# Can I recover the arsenic diffusivity from a run whose concentration goes negative?

**Question**

I have the log of a simulation of solid-phase epitaxy. A planar crystallisation front moves into amorphous silicon, and arsenic diffuses in the amorphous layer ahead of it. The program works in the frame of the front with central differences on a uniform mesh. It holds the concentration at the front and at the far end of a long layer fixed. The diffusivity $D$ is a constant, but the log doesn't say which.

The mesh spacing is $h=$ 4 nm. The front stood at 12.5 nm at one output and at 77.1 nm at another, 130 s later, moving at constant speed. The concentrations were the same at both outputs, so I take them as steady. In units of $c_u=$ 10¹⁹ cm⁻³ they are:

| Node $i$, counted from the front | $c_i/c_u$ |
|---|---|
| 0 | 8.93 |
| 1 | −0.25 |
| 2 | 1.94 |
| 3 | 1.42 |
| 4 | 1.54 |

These values are made up for the exercise and rounded as a log would print them. The rounding error is at most 0.005 in $c_i/c_u$ and 0.05 nm in each front position. Spacing and time interval are exact.

Node 1 has a negative concentration. Is the run worthless, or can I still get $D$ from it, with an error bar? And which spacing should I use for a rerun?

---

**Answer**

You can get $D$. The negative value follows from the difference equation that the program solved, so it carries information about the coefficients of that equation. The step to avoid is fitting an exponential to the nodes.

### What the program solved

Let $x$ be the distance from the front into the amorphous layer and $v>0$ the speed of the front in that direction. With $x=z-vt$, diffusion at constant $D$ becomes

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2}+v\frac{\partial C}{\partial x}.$$

The steady solutions are a constant plus a multiple of $e^{-vx/D}$. On a long layer the constant is the far concentration, and the excess over it decays with length $L=D/v$.

Central differences turn the steady equation into

$$D\,\frac{c_{i+1}-2c_i+c_{i-1}}{h^2}+v\,\frac{c_{i+1}-c_{i-1}}{2h}=0 .$$

Insert $c_i=r^i$ and define the mesh Péclet number $P=vh/D$. After division by $Dr^{i-1}/h^2$ the equation factorises:

$$(r-1)\left[\left(1+\tfrac P2\right)r-\left(1-\tfrac P2\right)\right]=0 .$$

The root $r=1$ gives the constant. The other root gives the excess, so that

$$c_i=B+A\,r^i,\qquad r=\frac{1-P/2}{1+P/2}.$$

The true factor per cell, $e^{-P}$, is positive for every $P$. The mesh factor $r$ is negative when $P>2$, and the excess then alternates in sign from node to node. Since $|r|<1$ for every $P>0$, the alternation dies out away from the front.

### Solving for the unknowns

There are three unknowns in the profile, $A$, $B$ and $r$, so nodes 0, 1 and 2 suffice. Differences remove $B$:

$$r=\frac{c_2-c_1}{c_1-c_0}.$$

Your data give $r=$ −0.239. The sign is negative, so the run had $P>2$.

The step from $r$ to $P$ can be read off a plot of the mesh factor and the true factor $e^{-P}$, both of which depend on $P$ alone. The mesh factor changes sign at $P=2$ and reaches your value of $r$ at $P=$ 3.25. The true factor stays positive and never reaches it.

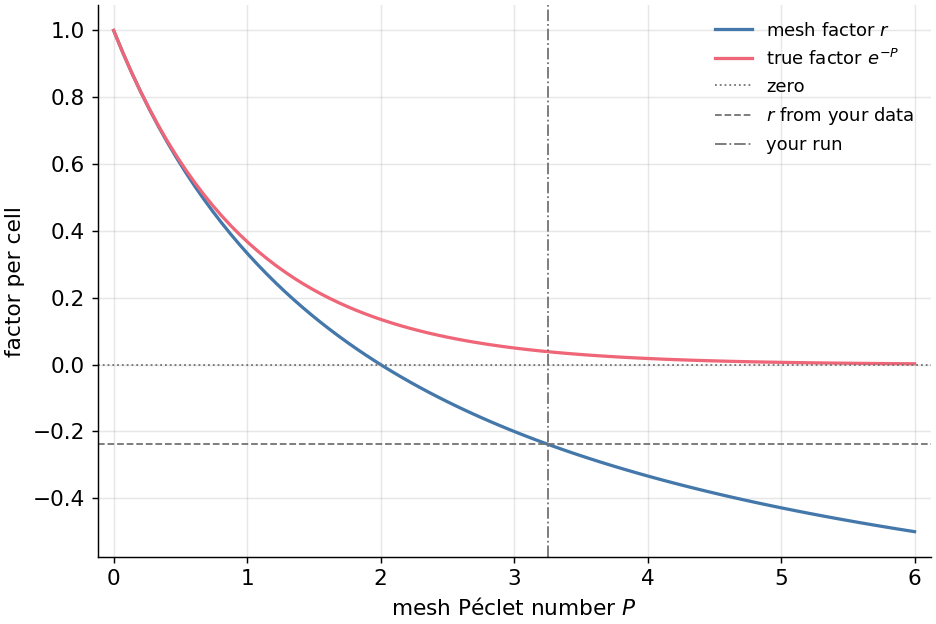

For $D$ it is convenient to define

$$S=c_0-c_2=A(1-r^2),\qquad Q=c_0-2c_1+c_2=A(1-r)^2 .$$

Their ratio is $S/Q=(1+r)/(1-r)=2/P$. Hence

$$P=\frac{2Q}{S},\qquad L=\frac h2\,\frac SQ,\qquad D=\frac{vh}{2}\,\frac SQ .$$

This is the difference equation at node 1, solved for $D$. The numbers are:

- front speed $v=$ 0.497 nm/s
- mesh Péclet number $P=$ 3.25
- decay length $L=$ 1.23 nm
- diffusivity $D=$ 0.611 nm²/s, or 6.11 × 10⁻¹⁵ cm²/s

This is the coefficient used in the simulated model, not a measured property of arsenic in silicon.

The remaining constants are $A=(c_0-c_1)^2/Q=$ 7.41 $c_u$ and $B=c_0-A=$ 1.52 $c_u$. Nodes 3 and 4 haven't been used yet, so they test the fit. The formula $B+Ar^i$ predicts 1.42 and 1.54 in units of $c_u$, and both agree with your log to within its rounding error.

### Why node 1 is negative

At node 1 the mesh solution is $B-|r|A$, which is negative because $|r|A>B$ here. The continuous solution with the same end values is $B+Ae^{-P}$ at that place, or 1.80 $c_u$. It lies between the positive far value and the value at the front. The dip below zero therefore comes from the discretisation.

The same distinction matters for the fit. Suppose you took the magnitude of the excess and set $|r|=e^{-vh/D}$. You would get

$$D_{\text{fit}}=\frac{vh}{\ln(1/|r|)},$$

which is 1.39 nm²/s, too large by a factor of 2.27. The program never used the exponential, so its output has to be inverted with the program's own factor.

### How the rounding errors carry through

Let $\varepsilon$ be the largest rounding error of a concentration, $\eta$ that of a front position, and $\Delta z$ the distance between the two positions. Differentiating $\ln D$ gives

$$\frac{\delta D}{D}=\frac{\delta v}{v}+\left(\frac1S-\frac1Q\right)\delta c_0+\frac2Q\,\delta c_1-\left(\frac1S+\frac1Q\right)\delta c_2 .$$

For your data $0<S<Q$, so the first two concentration coefficients are positive and the last is negative. The worst case has $\delta c_0=\delta c_1=\varepsilon$ and $\delta c_2=-\varepsilon$, or all three reversed. Adding the magnitudes gives the first-order bound

$$\left|\frac{\delta D}{D}\right|\le\frac{2\eta}{\Delta z}+2\varepsilon\left(\frac1S+\frac1Q\right).$$

The front positions contribute 0.155 % and the concentrations 0.231 %, so the concentrations are the larger source.

You can also avoid the linearisation. The signs of the three derivatives stay the same throughout the rounding intervals, so the extremes of $S/Q$ lie at the two corners just named:

$$\frac{S-2\varepsilon}{Q+2\varepsilon}\le\left(\frac SQ\right)_{\text{unrounded}}\le\frac{S+2\varepsilon}{Q-2\varepsilon}.$$

Combined with $v=(\Delta z\pm2\eta)/\Delta t$, where $\Delta t$ is the time between the outputs, this confines $D$ to the range from 0.6086 to 0.6134 nm²/s.

The decay length $L$ doesn't contain the measured speed. Its range, from 1.227 to 1.232 nm, comes from the concentration errors alone.

### The coarse mesh helps this particular inversion

How does the concentration part of the error depend on the mesh? Keep $A>0$ and $\varepsilon$ fixed and use

$$1+r=\frac{4}{2+P},\qquad 1-r=\frac{2P}{2+P}.$$

For $P\ge2$ the bound derived above becomes $(\varepsilon/A)\,G(P)$. For $P\le2$ we have $S\ge Q$, so the coefficient of $\delta c_0$ changes sign and the magnitudes add to $4/Q$. Together,

$$G(P)=\begin{cases}\dfrac{(2+P)^2}{P^2}, & P\le2,\\[2ex]\dfrac{(2+P)^3}{4P^2}, & P\ge2.\end{cases}$$

The first branch falls as $P$ rises. On the second,

$$\frac{d\ln G}{dP}=\frac{3}{2+P}-\frac2P=\frac{P-4}{P(2+P)},$$

so $G$ falls until $P=4$ and rises afterwards. Its minimum is $G(4)=27/8$, at a spacing where the profile alternates. Your run has $G=$ 3.42. At $P=1/2$ the factor is 25.

The reason is visible in $Q=A(1-r)^2$. On a fine mesh $r$ approaches 1, neighbouring values nearly coincide, and their second difference becomes small compared with a fixed rounding error. An alternating profile has a large second difference.

### Spacing for the rerun

To remove the alternation you need $P<2$, which means

$$h_{\text{new}}<2L .$$

With the lower end of the range for $L$, a spacing below 2.45 nm meets this condition for every value of $L$ that your data allow.

A positive factor can still be the wrong factor. For $P<2$ the mesh excess decays at the rate $-\ln r/h$, and its ratio to the true rate $v/D$ is

$$\frac{-\ln r}{P}=\frac{2}{P}\,\operatorname{artanh}\frac P2=1+\frac{P^2}{12}+\frac{P^4}{80}+\dots$$

Every term is positive, so the mesh profile falls off too fast, and the ratio grows with $P$. If you accept a fractional error of 0.01 in the decay rate, solving for $P$ gives $P=$ 0.343. With the lower end of $L$ again, the spacing should be at most 0.421 nm.

At that value of $P$ the error factor of the three-node inversion is $G=$ 46.6, larger than in your present run. So use the present log to determine $D$, and the finer mesh to compute the arsenic profile.